POLARISATION CONTRAST LOSS IN A TWO-BEAM EUV IMAGE

Lecturer: Two coherent beams of equal amplitude meet in the resist at angles +θ and −θ to the surface normal, and the resist index is set to 1. The fringe contrast is then 1 for TE light, |cos 2θ| for TM light and cos²θ for unpolarised light. If the beams come from opposite edges of the pupil, sin θ = NA, so the unpolarised contrast is 1 − NA². For a study at NA = 0.75 that is 0.4375.

Student: Before I accept that, I want every word in it defined. Contrast of what, and TE with respect to what?

SETTING UP

Lecturer: Let z point into the resist and let both beams travel in the xz plane. Their wave vectors are

k₊ = k (sin θ, 0, cos θ) and k₋ = k (−sin θ, 0, cos θ), with k = 2π/λ and 0 ≤ θ < π/2.

Fields carry the time factor exp(−iωt). TE means that the electric field points along y, perpendicular to the plane of the beams. TM means that it lies in that plane. The fringes vary along x, so the printed lines run along y.

Student: And contrast?

Lecturer: Write the exposure as I(x) = I₀ [1 + m cos(Kx)], where K is 2π over the fringe period. The number m is the signed modulation. The contrast is V = (Imax − Imin)/(Imax + Imin) = |m|. Keep m and V apart, because the sign of m will matter.

Student: Which quantity is the exposure? Take TM light. Its magnetic field points along y in both beams, so |H|² has contrast 1. If I chose |H|², there would be no loss to explain.

Lecturer: The choice follows from absorption. Take the resist as linear, isotropic and nonmagnetic, with permittivity ε₀(1 + iε″). Poynting's theorem gives the mean absorbed power per volume as ½ωε₀ε″|E|². Chemistry driven by absorbed energy therefore follows |E|². In the limit of small ε″ the fields at a fixed depth are those for index 1, and the factor ½ωε₀ε″ cancels from the contrast. So I set I = |E|².

Student: Then the last word is "unpolarised".

Lecturer: Each beam carries equal mean power in TE and TM. Within each polarisation the two beams keep a fixed relative phase, and that phase is the same for TE and TM. I place x = 0 where it vanishes.

FIRST DERIVATION: ADDING THE FIELD VECTORS

Student: Start with TE, where I expect no trouble.

Lecturer: Both fields point along y. With q = k sin θ and amplitude E₀ per beam,

E_y = E₀ exp(ikz cos θ) [exp(iqx) + exp(−iqx)] = 2E₀ exp(ikz cos θ) cos(qx).

The common phase factor drops out of the squared magnitude:

I_TE = 4E₀² cos²(qx) = 2E₀² [1 + cos(2qx)].

So m = 1 at every angle in the range.

Student: For TM the field directions must differ, since each field is perpendicular to its own beam.

Lecturer: Yes. The unit vectors are

p₊ = (cos θ, 0, −sin θ) and p₋ = (cos θ, 0, sin θ).

Check them: k₊·p₊ = k (sin θ cos θ − cos θ sin θ) = 0, and k₋·p₋ vanishes in the same way. Both vectors tend to +x as θ goes to 0, which fixes their relative sign.

Student: So the x components add and the z components oppose each other.

Lecturer: At x = 0 they do. Elsewhere the phases enter:

E_x = E₀ exp(ikz cos θ) cos θ [exp(iqx) + exp(−iqx)] = 2E₀ exp(ikz cos θ) cos θ cos(qx)

E_z = −E₀ exp(ikz cos θ) sin θ [exp(iqx) − exp(−iqx)] = −2iE₀ exp(ikz cos θ) sin θ sin(qx).

The x component makes a fringe that peaks at x = 0. The z component makes a fringe that is dark there. Their squared magnitudes add:

I_TM = 4E₀² [cos²θ cos²(qx) + sin²θ sin²(qx)].

Now use cos²(qx) = ½[1 + cos(2qx)] and sin²(qx) = ½[1 − cos(2qx)]:

I_TM = 2E₀² [1 + (cos²θ − sin²θ) cos(2qx)] = 2E₀² [1 + cos 2θ cos(2qx)].

So m = cos 2θ and V = |cos 2θ|.

Student: Where did the energy go? The bright fringes lost some.

Lecturer: It went into the dark ones. Averaged over a period, I_TM is 2E₀², the same as I_TE. The z component fills the minima with what the x component lacks at the maxima.

Student: Now the unpolarised case. I have a contrast of 1 and a contrast of |cos 2θ|. Why not take their mean, ½(1 + |cos 2θ|)?

Lecturer: Because exposures add, and contrasts are read off afterwards. With half the power in each polarisation,

I_un = ½I_TE + ½I_TM = 2E₀² [1 + ½(1 + cos 2θ) cos(2qx)] = 2E₀² [1 + cos²θ cos(2qx)].

The average acts on the signed m. Since cos²θ is positive in our range, V = cos²θ.

Student: The two recipes agree as long as cos 2θ is positive. Does the distinction touch the case at hand?

Lecturer: It does. The sign changes at θ = π/4, which is NA = 1/√2 = 0.707, and 0.75 lies above that. The half-angle is 48.6° and the TM modulation is 1 − 2NA² = −0.1250. The TM fringe is reversed: it is brightest where the TE fringe is dark. Averaging with the sign gives 0.4375. Averaging magnitudes would give 0.5625.

Student: That second number equals NA².

Lecturer: It has to. Beyond π/4 the magnitude is −cos 2θ, so the faulty mean is ½(1 − cos 2θ) = sin²θ. It rises with the aperture, whereas the unpolarised contrast 1 − sin²θ falls.

Student: Can I see the trend with angle?

Lecturer: Here are two smaller apertures beside ours. Each row uses sin θ = NA, m_TM = 1 − 2NA² and V_un = 1 − NA².

NA = 0.33: θ = 19.3°, m_TM = 0.7822, V_un = 0.8911
NA = 0.55: θ = 33.4°, m_TM = 0.3950, V_un = 0.6975
NA = 0.75: θ = 48.6°, m_TM = −0.1250, V_un = 0.4375

The unpolarised contrast keeps falling as the aperture grows, while the TM modulation crosses zero at NA = 0.707 and turns negative. At that aperture the faulty mean of the magnitudes parts from the unpolarised curve and starts to rise. All three are plotted against NA = sin θ, for beams of equal amplitude and a resist index of 1.

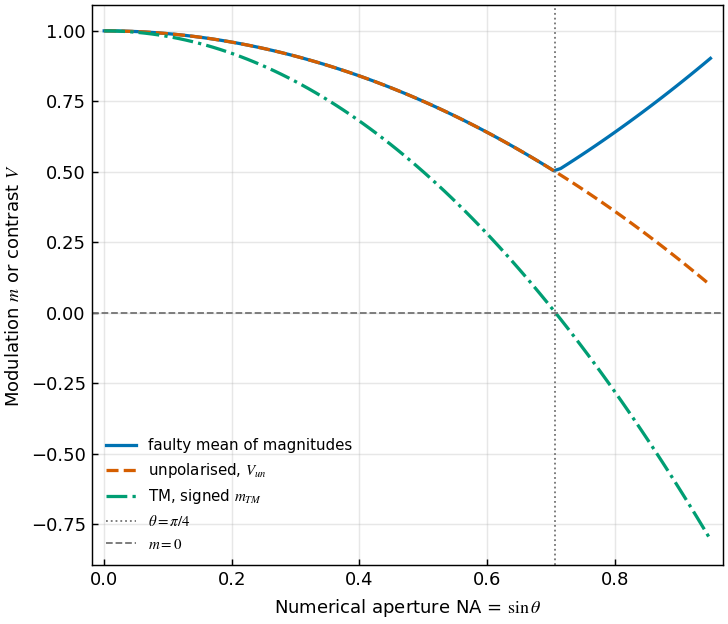

Student: One more objection. You added the TE and TM exposures without a cross term. Did that use the random phase between them?

Lecturer: It didn't need it. The TE field lies along y and the TM field has no y component, so |E|² = |E_y|² + |E_x|² + |E_z|² whatever their relative phase. What counts is equal power. Circular light in both beams, with the same phase relation between the beams for TE and TM, gives the same contrast cos²θ.

SECOND DERIVATION: A WAVE-EQUATION IDENTITY

Student: All of that rests on your unit vectors. If you slipped a sign in p₋, the result would change. Can you get there without them?

Lecturer: Yes. This route uses no polarisation vectors and no angles until the last line. It starts from a scalar wave u(x, z) that doesn't depend on y and obeys the Helmholtz equation ∇²u = −k²u with real k. Let S = |u|² be the scalar image.

Student: A scalar image knows nothing about polarisation.

Lecturer: It doesn't, but Maxwell's equations connect it to both cases. For TE, put E_y = E₀u. Then I_TE = E₀²S. For TM, put the magnetic field along y: H_y = H₀u, with E₀ = Z₀H₀ and Z₀ = 1/(ε₀c). The curl equation is

∇×H = −iωε₀E.

For a field along y, the curl has components H₀(−∂u/∂z, 0, ∂u/∂x). Since ωε₀ = k/Z₀,

E_x = −(iE₀/k) ∂u/∂z and E_z = (iE₀/k) ∂u/∂x.

Therefore I_TM = (E₀²/k²) |∇u|², where |∇u|² means |∂u/∂x|² + |∂u/∂z|².

Student: So TE light records the wave and TM light records its slope. How do you get the slope from S, which has lost the phase?

Lecturer: By differentiating S twice. The product rule gives

∇²S = u* ∇²u + u ∇²u* + 2|∇u|².

Each of the first two terms equals −k²S by the Helmholtz equation. Hence

|∇u|² = k²S + ½∇²S.

The phase is no longer needed.

Student: I accept that line, but I'd like to see where real k entered.

Lecturer: In the second term. The conjugate wave obeys ∇²u* = −(k²)*u*, and this equals −k²u* when k is real. Insert the identity:

I_TM = E₀² [S + ∇²S/(2k²)].

With half the power in each polarisation,

I_un = E₀² [S + ∇²S/(4k²)].

This is a rule for any y-independent wave obeying the Helmholtz equation. The two-beam image is one case of it.

Student: Then do that case.

Lecturer: Take two unit plane waves with equal z components of the wave vector. Their scalar image is S = 2[1 + cos(Kx)], with K = 2π/p for a period p. It doesn't vary with z. Two derivatives of the cosine give −K² cos(Kx), and the constant gives nothing. So

I_TM = 2E₀² [1 + (1 − K²/(2k²)) cos(Kx)]

I_un = 2E₀² [1 + (1 − K²/(4k²)) cos(Kx)].

In terms of the period, m_TM = 1 − λ²/(2p²) and m_un = 1 − λ²/(4p²).

Student: There is no θ in it. How do I know it is the same result?

Lecturer: The x components of the wave vectors differ by 2k sin θ, and that difference is K. Substitute:

m_TM = 1 − 2 sin²θ = cos 2θ

m_un = 1 − sin²θ = cos²θ.

At the pupil edge sin θ = NA, so m_un = 1 − NA² again.

Student: Put in numbers. I'd like to see the period that suffers this.

Lecturer: With λ = 13.5 nm as a condition of the study, p = λ/(2NA) = 9 nm. The unpolarised modulation is 1 − λ²/(4p²) = 0.4375.

Student: Does a loss of contrast matter for the position of a line edge?

Lecturer: Put the edge where the exposure equals its mean, so cos(Kx) = 0. There the magnitude of the logarithmic slope, |d ln I/dx|, is KV = 2πV/p. For TE light it is 0.698 per nm, and for unpolarised light it is 0.305 per nm. A small relative dose error δ moves the edge by δ/(KV) to first order, so the shift grows by the factor 1/V = 2.29.

Student: You set the resist index to 1. What does this route say if it is a little lower?

Lecturer: Let the index be a real number n. The fringe period is unchanged, because the tangential wave vector is continuous across a flat surface. The wave number in the resist becomes nk, so the same steps give

m_un = 1 − K²/(4n²k²) = 1 − NA²/n²,

provided that the TE and TM parts have equal |E|² per beam inside the resist. For a model resist with an assumed index of 0.98, this gives 0.4143, compared with 0.4375 at n = 1. A lower index tilts the beams further from the normal and lowers the contrast.

WHAT EACH ROUTE ASSUMES

Student: Let me test the premises. First, those shared by both routes.

Lecturer: There are five. The beams have equal amplitude. They are mutually coherent within each polarisation. Their relative phase is the same for TE and TM. The resist has index 1 in the limit of weak absorption, with no reflected wave. And the exposure follows |E|². The unpolarised result adds equal TE and TM power.

Student: What if the amplitudes are unequal, say a and b?

Lecturer: Go back to the vectors. The cross term carries the product ab, and the mean carries a² + b². So

I_TE = a² + b² + 2ab cos(2qx)

I_TM = a² + b² + 2ab cos 2θ cos(2qx).

If the ratio a/b is the same for both polarisations, each modulation is multiplied by 2ab/(a² + b²). The unpolarised contrast becomes cos²θ · 2ab/(a² + b²).

Student: And the phase premise? A mirror coating could in principle treat the two polarisations differently.

Lecturer: Suppose the TM fringe has an extra phase δ. The unpolarised fringe is then ½[cos(2qx) + cos 2θ cos(2qx + δ)], whose amplitude squared is

V² = ¼ [1 + 2 cos 2θ cos δ + cos² 2θ].

For δ = 0 this returns cos²θ. For δ = π it gives sin²θ. That second value is what a wrong sign in p₋ would have produced, so your worry about the sign was justified.

Student: The second route had no p₋. Where does it keep that sign?

Lecturer: In the statement that the same u serves for E_y in TE and H_y in TM. Equal H_y in the two beams means, through the curl equation, the electric directions p₊ and p₋ of the first route. To see it, insert u = exp(ik₊·r) and then u = exp(ik₋·r) in the formulas for E_x and E_z. They return (cos θ, −sin θ) and (cos θ, sin θ) times the wave.

Student: What about equal power? I could polarise the whole illumination along y and be rid of the loss.

Lecturer: For lines along y, yes: that light is TE and its contrast is 1. Turn the pattern by a right angle and the beams travel in the yz plane. Light with its electric field in that plane is TM, with contrast |cos 2θ| = 0.1250 at our aperture. For a TE power fraction f in both beams, the signed average is

m = f + (1 − f) cos 2θ = 1 − 2(1 − f) NA².

If the study asks for a modulation of 0.8, solving for f gives 1 − (1 − m)/(2NA²) = 0.822.

Student: Now separate the routes. What does the first need that the second doesn't?

Lecturer: The first assumes plane waves from the start, with known directions, and uses the fact that each electric field is perpendicular to its wave vector. In return it shows which component does the damage: E_z makes the reversed fringe.

Student: And the second?

Lecturer: It assumes a uniform medium with real k, a field that doesn't depend on y, and Maxwell's curl equation for H. It needs plane waves only when S is written down for two beams. Until then its rule covers any number of beams in the xz plane, with the z derivatives kept in ∇²S.

Student: So one route measures how far two vectors disagree, and the other measures how sharply the image curves.

Lecturer: And for two beams both measures are set by sin θ. The vectors give cos²θ, the curvature gives 1 − K²/(4k²), and K = 2k sin θ makes them equal. At the pupil edge both read 1 − NA².